# Matrix elements between permanents, and what they say about attractive bosons on a ring

## Premises and conventions

I take $N\ge 2$ identical bosons in one internal state, so that a single coordinate $x$ labels each particle. The orbitals $\phi_i$ are orthonormal. An occupation list $\mathbf n=(n_1,n_2,\dots)$ has $\sum_i n_i=N$, and $\mathbf e_i$ is the list with a single 1 at position $i$.

The Hamiltonian is

$$H=\sum_r h(x_r)+\tfrac12\sum_{r\ne s}v(x_r,x_s),\qquad v(x,y)=v(y,x).$$

My integral conventions are

$$h_{ij}=\int\phi_i^*\,h\,\phi_j\,dx,\qquad \langle ij|v|kl\rangle=\iint\phi_i^*(x)\phi_j^*(y)\,v(x,y)\,\phi_k(x)\phi_l(y)\,dx\,dy,$$

$$J_{ij}=\langle ij|v|ij\rangle,\qquad K_{ij}=\langle ij|v|ji\rangle .$$

Exchanging the names of $x$ and $y$ gives $\langle ij|v|kl\rangle=\langle ji|v|lk\rangle$, which I use repeatedly.

## The normalised permanent

An arrangement assigns one orbital to each coordinate, with orbital $i$ used $n_i$ times. There are $N!/\prod_i n_i!$ distinct arrangements. I define

$$\Phi_{\mathbf n}(x_1,\dots,x_N)=\sqrt{\frac{\prod_i n_i!}{N!}}\sum_{\text{distinct}}\phi_{a_1}(x_1)\cdots\phi_{a_N}(x_N).$$

This is the permanent of the matrix $\phi_{a_r}(x_s)$ divided by $\sqrt{N!\prod_i n_i!}$. The permanent sums over all $N!$ permutations, and each distinct product occurs $\prod_i n_i!$ times in it.

Two different arrangements differ at some coordinate, where the overlap of their orbitals vanishes. The products are therefore orthonormal. The squared norm of $\Phi_{\mathbf n}$ is the number of products times the squared prefactor, which is 1. Different occupation lists share no arrangement, so $\langle\Phi_{\mathbf m}|\Phi_{\mathbf n}\rangle=\delta_{\mathbf m\mathbf n}$.

## Splitting off a particle

I sort the arrangements by the orbital $i$ that sits at $x_N$. What remains is every distinct arrangement of $\mathbf n-\mathbf e_i$ over $N-1$ coordinates. The prefactor splits as

$$\sqrt{\frac{\prod_k n_k!}{N!}}=\sqrt{\frac{n_i}{N}}\,\sqrt{\frac{(n_i-1)!\prod_{k\ne i}n_k!}{(N-1)!}},$$

and the second root is the normalisation of the smaller permanent. Hence

$$\Phi_{\mathbf n}=\sum_i\sqrt{\frac{n_i}{N}}\;\phi_i(x_N)\,\Phi_{\mathbf n-\mathbf e_i}(x_1,\dots,x_{N-1}).$$

Terms with $n_i=0$ have zero weight. Applying the same step to $x_{N-1}$, where orbital $j$ now has occupation $n_j-\delta_{ij}$, I get

$$\Phi_{\mathbf n}=\sum_{ij}\sqrt{\frac{n_i(n_j-\delta_{ij})}{N(N-1)}}\;\phi_i(x_N)\phi_j(x_{N-1})\,\Phi_{\mathbf n-\mathbf e_i-\mathbf e_j}.$$

All the rules follow from these two expansions.

## One-body rules

Let $F=\sum_r f(x_r)$. Both permanents are symmetric, so each of the $N$ terms contributes equally and I may evaluate the one at $x_N$. Orthonormality of the $(N-1)$-particle permanents gives

$$\langle\Phi_{\mathbf m}|F|\Phi_{\mathbf n}\rangle=\sum_{ij}\sqrt{m_i n_j}\;f_{ij}\;\delta_{\mathbf m-\mathbf e_i,\;\mathbf n-\mathbf e_j}.$$

The factor $N$ has cancelled the two roots $1/\sqrt N$.

**Same occupations.** With $\mathbf m=\mathbf n$ the delta requires $i=j$:

$$\langle\Phi_{\mathbf n}|F|\Phi_{\mathbf n}\rangle=\sum_i n_i f_{ii}.$$

**One transfer, $j\to i$ with $i\ne j$.** Here $\mathbf m=\mathbf n+\mathbf e_i-\mathbf e_j$. The delta selects this one pair, and $m_i=n_i+1$:

$$\langle\Phi_{\mathbf m}|F|\Phi_{\mathbf n}\rangle=\sqrt{(n_i+1)\,n_j}\;f_{ij}.$$

If more than one particle changes orbital, the element is zero.

The same expansion gives the one-body density matrix

$$\gamma(x,x')=N\int\Phi_{\mathbf n}(x,\dots)\Phi^*_{\mathbf n}(x',\dots)=\sum_i n_i\,\phi_i(x)\phi_i^*(x').$$

Its eigenvalues are the occupations. I call a state fragmented when $\gamma$ has more than one non-zero eigenvalue, and a condensate when it has one.

## Two-body rules

Let $V=\tfrac12\sum_{r\ne s}v(x_r,x_s)$. There are $N(N-1)$ equal ordered terms, and this number cancels the denominators of the double expansion:

$$\langle\Phi_{\mathbf m}|V|\Phi_{\mathbf n}\rangle=\tfrac12\sum_{ijkl}\sqrt{m_i(m_j-\delta_{ij})}\,\sqrt{n_k(n_l-\delta_{kl})}\;\langle ij|v|kl\rangle\;\delta_{\mathbf m-\mathbf e_i-\mathbf e_j,\;\mathbf n-\mathbf e_k-\mathbf e_l}.$$

**Same occupations.** The delta requires $\{i,j\}=\{k,l\}$ as unordered pairs.

- If $i=j$, there is one term, $\tfrac12 n_i(n_i-1)J_{ii}$.
- If $i\ne j$, the choice $(k,l)=(i,j)$ gives $\tfrac12 n_in_jJ_{ij}$, and $(k,l)=(j,i)$ gives $\tfrac12 n_in_jK_{ij}$.

Adding the one-body part, I have the energy expectation value

$$\boxed{E=\sum_i n_i h_{ii}+\tfrac12\sum_i n_i(n_i-1)J_{ii}+\tfrac12\sum_{i\ne j}n_in_j\,(J_{ij}+K_{ij})}$$

The same-mode term has no separate exchange part: swapping two equal labels produces no new arrangement.

**One transfer, $q\to p$ with $p\ne q$.** Now $\mathbf m=\mathbf n+\mathbf e_p-\mathbf e_q$. The delta says $\mathbf e_i+\mathbf e_j+\mathbf e_q=\mathbf e_k+\mathbf e_l+\mathbf e_p$. So $p$ is in $\{i,j\}$, $q$ is in $\{k,l\}$, and the other member of both pairs is a common spectator $s$.

Let $\mathbf c=\mathbf n-\mathbf e_q=\mathbf m-\mathbf e_p$ be the occupations of the other $N-1$ particles. The left root is $\sqrt{(n_p+1)c_s}$ for every $s$: for $s\ne p$ because $m_s=c_s$, and for $s=p$ because $m_p-1=c_p$. In the same way the right root is $\sqrt{n_q c_s}$.

For $s\ne p,q$ there are four ordered terms, equal in pairs. For $s=p$ or $s=q$ there are two equal ones. With the factor $\tfrac12$,

$$\langle\Phi_{\mathbf m}|V|\Phi_{\mathbf n}\rangle=\sqrt{(n_p+1)n_q}\Big[\sum_{s\ne p,q}n_s\big(\langle ps|v|qs\rangle+\langle ps|v|sq\rangle\big)+n_p\langle pp|v|qp\rangle+(n_q-1)\langle pq|v|qq\rangle\Big].$$

**Two transfers, $\{q,t\}\to\{p,r\}$ with no label common to both pairs.** Then $\{i,j\}=\{p,r\}$ and $\{k,l\}=\{q,t\}$. With distinct labels in each pair there are four orderings. Each coincidence $p=r$ or $q=t$ halves their number, so

$$\langle\Phi_{\mathbf m}|V|\Phi_{\mathbf n}\rangle=\sqrt{m_p(m_r-\delta_{pr})\,n_q(n_t-\delta_{qt})}\;\frac{\langle pr|v|qt\rangle+\langle pr|v|tq\rangle}{(1+\delta_{pr})(1+\delta_{qt})}.$$

If more than two particles change orbital, the delta cannot be satisfied and the element vanishes.

## Contact interaction: the price of a pair

I now set $v(x,y)=g\,\delta(x-y)$. The direct and exchange integrals coincide:

$$J_{ij}=K_{ij}=g\,S_{ij},\qquad S_{ij}=\int|\phi_i|^2|\phi_j|^2\,dx.$$

The boxed formula contains $n_i(n_i-1)/2$ pairs within mode $i$, each contributing $gS_{ii}$. It contains $n_in_j$ pairs across modes $i\ne j$, each contributing $2gS_{ij}$. The ratio of the two prices is $2S_{ij}/S_{ii}$, which depends on the densities. From $\int(|\phi_i|^2-|\phi_j|^2)^2dx\ge0$ I get

$$2S_{ij}\le S_{ii}+S_{jj}.$$

A pair across two modes thus has at most twice the mean same-mode weight, and it reaches this bound when the two densities are equal.

A ring of circumference $L$ shows both situations.

- **Running waves** $\phi_k=e^{2\pi ikx/L}/\sqrt L$ with integer $k$ have density $1/L$. Every $S_{kl}$ is $1/L$, and the ratio is 2.
- **Standing waves** $\sqrt{2/L}\cos(2\pi x/L)$ and $\sqrt{2/L}\sin(2\pi x/L)$ have $S_{cc}=3/(2L)$ and $S_{cs}=1/(2L)$. The ratio is $2/3$.

So the doubling belongs to modes of equal density. For running waves, repulsion penalises spreading the atoms over several modes, and attraction rewards it. For the standing-wave pair, a cross pair carries less interaction than a same-mode pair, and both statements reverse.

## Running waves on the ring

Let the ring have radius $\mathcal R$, with $L=2\pi\mathcal R$, and let $h$ be the kinetic energy along a periodic line of length $L$. Then $h_{kk}=\varepsilon k^2$ with $\varepsilon=\hbar^2/(2m\mathcal R^2)$, and $h$ is diagonal in $k$. Writing $u=g/L$, I insert $J=K=u$ in the boxed formula:

$$E=\varepsilon\sum_k k^2n_k+\frac u2\Big[N(N-1)+\sum_{k\ne l}n_kn_l\Big].$$

Here I used $\sum_k n_k(n_k-1)+\sum_{k\ne l}n_kn_l=N(N-1)$. The first term in the bracket is common to all occupations. The second is the exchange contribution.

I restrict the model to $k=0$ and $k=1$, with occupations $N-n$ and $n$. Relative to the condensate in $k=0$,

$$\Delta(n)=n\varepsilon+u\,n(N-n).$$

In this two-mode space the permanents are eigenstates. Integration around the ring gives $\langle ij|v|kl\rangle=u\,\delta_{i+j,k+l}$. One transfer between the modes changes the sum of the labels by 1 and two transfers change it by 2, so all off-diagonal elements vanish.

For attraction, $u=-|u|$, and one more atom in $k=1$ changes the energy by

$$\Delta(n+1)-\Delta(n)=\varepsilon-|u|(N-2n-1).$$

This step grows with $n$, so the minimum lies at the first $n$ for which it is not negative. If $N-1>\varepsilon/|u|$, then

$$n_*=\left\lceil\tfrac12\left(N-1-\frac{\varepsilon}{|u|}\right)\right\rceil\ge1,$$

and the two-mode ground state is fragmented. If $N-1\le\varepsilon/|u|$, the first step is already non-negative and $n=0$ gives the minimum.

## Fragmented state against coherent superposition

The reference $k=0$ is one condensate among many. I also need the condensate with all atoms in

$$\chi=\sqrt{1-p}\,\phi_0+\sqrt p\,\phi_1,\qquad p=n/N,$$

which has the same mean occupations. Its density is $|\chi|^2=\big[1+2\sqrt{p(1-p)}\cos(2\pi x/L)\big]/L$, so

$$\int|\chi|^4dx=\frac{1+2p(1-p)}{L}.$$

The boxed formula with the single orbital $\chi$ gives, again relative to $k=0$,

$$\Delta_{\rm coh}(n)=n\varepsilon+u\,\frac{N-1}{N}\,n(N-n).$$

I can check this by expanding $\chi(x_1)\cdots\chi(x_N)$. The permanent with $n'$ atoms in $k=1$ appears with probability $\binom N{n'}p^{n'}(1-p)^{N-n'}$. As the two-mode Hamiltonian is diagonal, the energy is the binomial mean of $\Delta(n')$. The mean of $n'(N-n')$ is $N(N-1)p(1-p)$, which reproduces the line above.

Subtracting,

$$\Delta(n)-\Delta_{\rm coh}(n)=\frac{u\,n(N-n)}{N}.$$

For attraction the fragmented state is lower, and for repulsion it is higher. The coherent state already collects the fraction $(N-1)/N$ of the interaction change. What separates fragmentation from coherence at equal mean occupations is the remaining fraction $1/N$.

## Illustration: attractive $^7$Li on a ring

A neutral $^7$Li atom contains three electrons and seven nucleons, an even number of fermions, so the exchange symmetry is bosonic. I need $g$ for motion along the ring. I start from the three-dimensional contact model with strength $4\pi\hbar^2a/m$ and scattering length $a<0$. The transverse motion is frozen in the ground state of an isotropic harmonic trap of angular frequency $\omega$, whose density is $e^{-\rho^2/\ell^2}/(\pi\ell^2)$ with $\ell^2=\hbar/(m\omega)$. The integral of its square over the cross-section is $1/(2\pi\ell^2)$, hence

$$g=\frac{4\pi\hbar^2a}{m}\,\frac1{2\pi\ell^2}=2\hbar\omega a.$$

The transverse zero-point energy is the same for every state compared here and drops out.

I take 300 atoms of mass 7.016 amu, a ring radius of 10 µm, a transverse frequency $\omega/2\pi$ of 1000 Hz, and an assumed scattering length of magnitude 1 nm with negative sign. The results belong to this model. Energies are divided by Planck's constant:

| Quantity | Value |
|---|---|
| $\varepsilon/h$ | 7.20 Hz |
| $\lvert u\rvert/h$ | 0.0318 Hz |
| $\varepsilon/\lvert u\rvert$ | 226 |
| $n_*$ | 37 |
| kinetic cost $n_*\varepsilon/h$ | 267 Hz |
| exchange gain $\lvert u\rvert n_*(N-n_*)/h$ | 310 Hz |
| $\Delta(n_*)/h$ | −43.2 Hz |
| $\Delta_{\rm coh}(n_*)/h$ | −42.2 Hz |

Since $N-1$ exceeds $\varepsilon/|u|$, the two-mode ground state is fragmented, with 263 atoms in $k=0$ and 37 in $k=1$. It lies 43.2 Hz below the uniform condensate, and 1.03 Hz below the coherent superposition with the same mean occupations.

How strong must the attraction be for the two-mode ground state to fragment? The plot shows the number of $^7$Li atoms in $k=1$ in this state against $|a|$, with $N$ = 300, $\mathcal R$ = 10 µm and $\omega/2\pi$ = 1000 Hz held fixed. The number stays at zero up to $|a|$ = 0.757 nm, where $N-1=\varepsilon/|u|$, and then climbs, steeply at first and more slowly as the attraction grows.

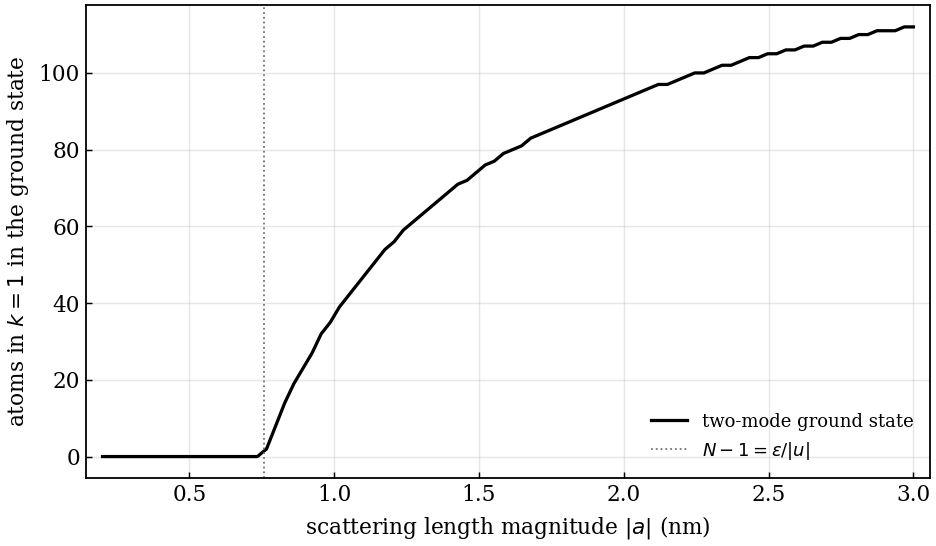

The restriction to two modes is a premise of this ground-state statement. Once $k=-1$ is admitted, the two-transfer rule gives the process $\{0,0\}\to\{1,-1\}$ the element

$$u\sqrt{(n_*+1)(N-n_*)(N-n_*-1)},$$

which is non-zero here. The permanent is then no longer an eigenstate. Its energy is still the expectation value of the full ring Hamiltonian in a normalised state, so by the variational principle it remains an upper bound on the ground-state energy of the ring model.